# One phase reading, a whole curve: the anchored Kramers–Kronig relation

## The task and its conventions

A wave in the film varies as $e^{-i\omega t}$, and the refractive index is

$$n = 1-\delta+i\beta = 1-\frac{r_e\lambda^2 n_a}{2\pi}\,(f_1-i f_2),\qquad r_e=\frac{e^2}{4\pi\varepsilon_0 m_e c^2}.$$

Here $n_a$ is the number of atoms per volume, $\lambda=hc/E$ is the vacuum wavelength at photon energy $E$, and $f_2>0$ means absorption. The symbol $\mathcal P$ marks a principal value.

The film is a model metal with an assumed density of 7 × 10²² atoms per cm³ and a thickness $t$ of 50 nm. An interferometer compares one pass through the film with the same path in vacuum. Reflections at the surfaces are left out of the model, and the number of whole turns of phase is taken as known. The vacuum phase minus the film phase is then

$$\varphi=\frac{2\pi}{\lambda}\,\delta\,t=r_e\lambda n_a t\,f_1 .$$

At the anchor energy $E_0$ of 92 eV the reading is $\varphi_0$ = 2.40 rad. Its error is at most 0.05 rad in either direction. Density and thickness are taken as free of error.

The absorption data are those of two assumed oscillator groups:

$$f_2(u)=\sum_{j=1}^{2} g_j\,\frac{\Gamma_j u^3}{(u^2-E_j^2)^2+\Gamma_j^2u^2}.$$

| Assumed group | $g_j$ | $E_j$ (eV) | $\Gamma_j$ (eV) |
|---|---|---|---|
| 1, shallow | 16 | 45 | 20 |
| 2, deep | 28 | 400 | 200 |

The shallow part of the data is taken as free of error. The deep part may be wrong by a common relative amount $\kappa$, with an assumed bound $|\kappa|\le k$ of 5 %.

**Task.** Find $f_1$ at 100 eV and a bound on its error.

## An attempt that is wrong

**The following four lines lead to a wrong answer. One of them is faulty.**

**Line 1.** The reading gives the anchor value

$$f_1(E_0)=\frac{\varphi_0}{r_e\lambda_0 n_a t},$$

which is 18.06.

**Line 2.** The subtracted Kramers–Kronig relation carries this value to other energies:

$$f_1(E)=f_1(E_0)+\frac{2}{\pi}(E_0^2-E^2)\,\mathcal P\!\!\int_0^\infty\frac{u f_2(u)\,du}{(u^2-E^2)(u^2-E_0^2)} .$$

For 100 eV the integral term is −0.861, so $f_1$ is 17.20.

**Line 3.** The reading was taken at $E_0$, so its error belongs to $E_0$. At any other energy the error comes from the absorption data in the integral. With $C(E)$ denoting the deep group's share of the integral term, the error is at most $k\,|C(E)|$.

**Line 4 (wrong answer).** At 100 eV, $f_1$ = 17.195 ± 0.015.

> **Pause and predict.** Let $E$ approach $E_0$ in Line 3. What width does the claimed error band take there, and what width should it have?

## The symptom

The factor $E_0^2-E^2$ removes the integral term at $E=E_0$. Thus $C(E_0)=0$, and the claimed band shrinks to zero width at the anchor. Yet the reading itself permits an error there of

$$a=\frac{\Delta\varphi_0}{r_e\lambda_0 n_a t},$$

where $\Delta\varphi_0$ is the bound on the phase error. This $a$ is 0.376. The attempt claims to know $f_1(E_0)$ better than the measurement that supplied it.

A second trial gives the same verdict away from the anchor. Replace the reading by 2.45 rad, which the stated bound permits. Lines 1 and 2 then give 17.57 at 100 eV, and this value lies outside the band of Line 4.

> **Pause and predict.** Which line broke the chain? Look for the place where a term of the formula was left out of the error budget.

## The faulty line

It is Line 3. In Line 2 the anchor value stands as an additive term for every $E$. The place where a number was measured does not limit the places where the formula uses it. The small factor $E_0^2-E^2$ multiplies the integral and leaves $f_1(E_0)$ untouched.

## The mended derivation

### Step 1: start from the unsubtracted relation

Let $Z^*$ be the limit of $f_1$ at high energy. Suppose that $F=f_1-Z^*-if_2$ is analytic in the upper half of the complex $E$ plane, tends to zero there at infinity, and obeys $F(-E)=F(E)^*$ on the real axis. The Kramers–Kronig theorem then gives

$$f_1(E)=Z^*+\frac{2}{\pi}\,\mathcal P\!\!\int_0^\infty\frac{u f_2(u)}{E^2-u^2}\,du .$$

The oscillator model meets these conditions. Its poles solve $E^2+i\Gamma_jE-E_j^2=0$, so they lie at $E=-i\Gamma_j/2\pm\sqrt{E_j^2-\Gamma_j^2/4}$. The roots are real for both groups, which puts every pole in the lower half-plane.

> **Pause and predict.** Write the same relation at $E_0$ and subtract. Which constant drops out, and which one takes its place?

### Step 2: subtract

The constant $Z^*$ cancels and $f_1(E_0)$ takes its place. The two kernels combine as

$$\frac{1}{E^2-u^2}-\frac{1}{E_0^2-u^2}=\frac{E_0^2-E^2}{(u^2-E^2)(u^2-E_0^2)} ,$$

which yields the relation in Line 2. That line was sound.

Dividing the new kernel by the old one, $1/(E^2-u^2)$, gives the relative weight of data at $u$:

$$\left|\frac{E^2-E_0^2}{u^2-E_0^2}\right|\;\longrightarrow\;\frac{|E^2-E_0^2|}{u^2}\qquad(u\gg E,E_0).$$

For the step from 92 to 100 eV, the ratio on the left is 0.0101 at $u=E_2$. Subtraction reduces the weight of distant absorption data. It does nothing to the weight of the anchor, which is 1.

### Step 3: evaluate the integral term

For one oscillator group, the real part that belongs to the given $f_2$ is $g_j\Lambda_j$, with

$$\Lambda_j(E)=\frac{E^2(E^2-E_j^2)}{(E^2-E_j^2)^2+\Gamma_j^2E^2}.$$

Since $\Lambda_j\to1$ at high energy, the unsubtracted integral term of this group is $g_j[\Lambda_j(E)-1]$. The subtracted one is therefore $g_j[\Lambda_j(E)-\Lambda_j(E_0)]$, and

$$f_1(E)=f_1(E_0)+\sum_{j=1}^{2}g_j\,[\Lambda_j(E)-\Lambda_j(E_0)],\qquad C(E)=g_2\,[\Lambda_2(E)-\Lambda_2(E_0)].$$

Direct integration gives a check. Cutting out the interval from $E-\epsilon$ to $E+\epsilon$ leaves

$$\int\frac{du}{E^2-u^2}=\frac{1}{2E}\ln\frac{2E-\epsilon}{2E+\epsilon}\;\to\;0\qquad(\epsilon\to0).$$

A constant multiple of this kernel may thus be subtracted at no cost:

$$\mathcal P\!\!\int_0^\infty\frac{u f_2(u)}{E^2-u^2}\,du=\int_0^\infty\frac{u f_2(u)-E f_2(E)}{E^2-u^2}\,du .$$

The right-hand integrand stays finite at $u=E$. Using this form at both energies gives an integral term of −0.8614 at 100 eV, and the closed form gives −0.8614.

> **Pause and predict.** Let the anchor value used be too large by $\eta$. Sketch the error of the curve against $E$ before reading on.

### Step 4: carry both errors

Define each error as the value used minus the true value. The anchor has error $\eta$ with $|\eta|\le a$, and the deep absorption data have error $\kappa$ times their recorded value. Because Line 2 is linear in $f_1(E_0)$ and in $f_2$,

$$\Delta f_1(E)=\eta+\kappa\,C(E).$$

The sketch for the anchor error alone is a horizontal line: the whole $f_1$ curve moves by $\eta$. If $\eta$ and $\kappa$ vary independently within their bounds, the largest error occurs when both terms have the same sign:

$$|\Delta f_1(E)|\le a+k\,|C(E)| .$$

At $E=E_0$ this bound equals $a$, as the reading demands. The symptom is gone.

## The size of the error

**Mended answer.** At 100 eV, $f_1$ = 17.20 ± 0.39.

The central value is that of the attempt. The bound is larger by a factor of 26.7. These numbers belong to the model film and its assumed parameters.

| $E$ (eV) | $f_1$ | Bound from Line 3 (wrong) | Mended bound |
|---|---|---|---|
| 80 | 19.64 | 0.019 | 0.396 |
| 92 | 18.06 | 0 | 0.376 |
| 100 | 17.20 | 0.015 | 0.391 |
| 110 | 16.25 | 0.035 | 0.411 |

In every row the anchor supplies the larger part of the mended bound. Better absorption data would reduce $k$, but even $k=0$ would leave $a$.

Photon energy $E$ is varied in the plot of the two bounds, while the film, the anchor energy $E_0$ of 92 eV, the phase error bound $\Delta\varphi_0$ of 0.05 rad and $k$ of 5 % stay fixed. The wrong bound drops to zero at $E_0$, where the mended one drops only to $a$. The vertical distance between the curves is $a$ at every energy.

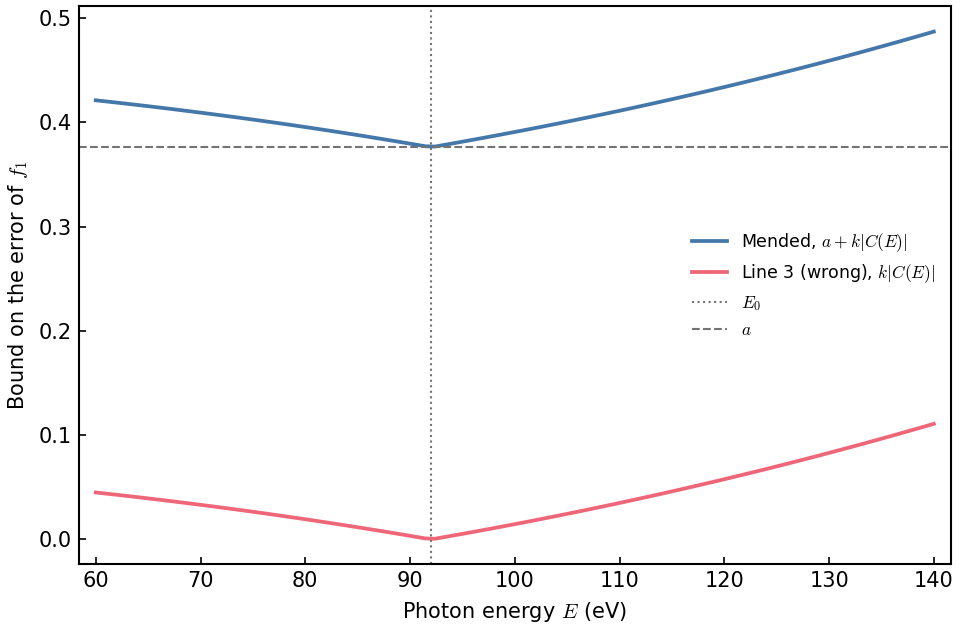

> **Pause and predict.** The shift in $f_1$ is the same at all energies. Is the shift in $\delta$, or in the phase of the film, the same too?

Neither is. The prefactors bring in powers of the wavelength:

$$\Delta\delta(E)=\frac{r_e\lambda^2n_a}{2\pi}\,\eta\propto\frac{1}{E^2},\qquad \Delta\varphi(E)=r_e\lambda n_a t\,\eta=\Delta\varphi(E_0)\,\frac{E_0}{E}.$$

For the same film at 100 eV, the predicted phase is 2.10 rad. The attempt would attach a bound of 0.00179 rad to it. The mended bound is 0.0478 rad, of which the anchor contributes 0.0460 rad.

At 100 eV, the subtracted relation has a smaller error bound than the unsubtracted one with an independently known, fixed $Z^*$. With that $Z^*$, the unsubtracted relation turns the same deep-data error into an error in $f_1$ of up to $k\,g_2\,|\Lambda_2(E)-1|$, which is 1.49 at 100 eV. That exceeds the mended bound of 0.391.

## A last question: what did the narrow bound describe?

> **Pause and predict.** For which quantity would ± 0.015 have been the right bound at 100 eV?

Take the difference between the curve and its anchor. The term $\eta$ occurs in both and cancels:

$$\Delta\big[f_1(E)-f_1(E_0)\big]=\kappa\,C(E).$$

The narrow bound describes this difference. The value of $f_1(E)$ itself also carries the error of the anchor, at full weight.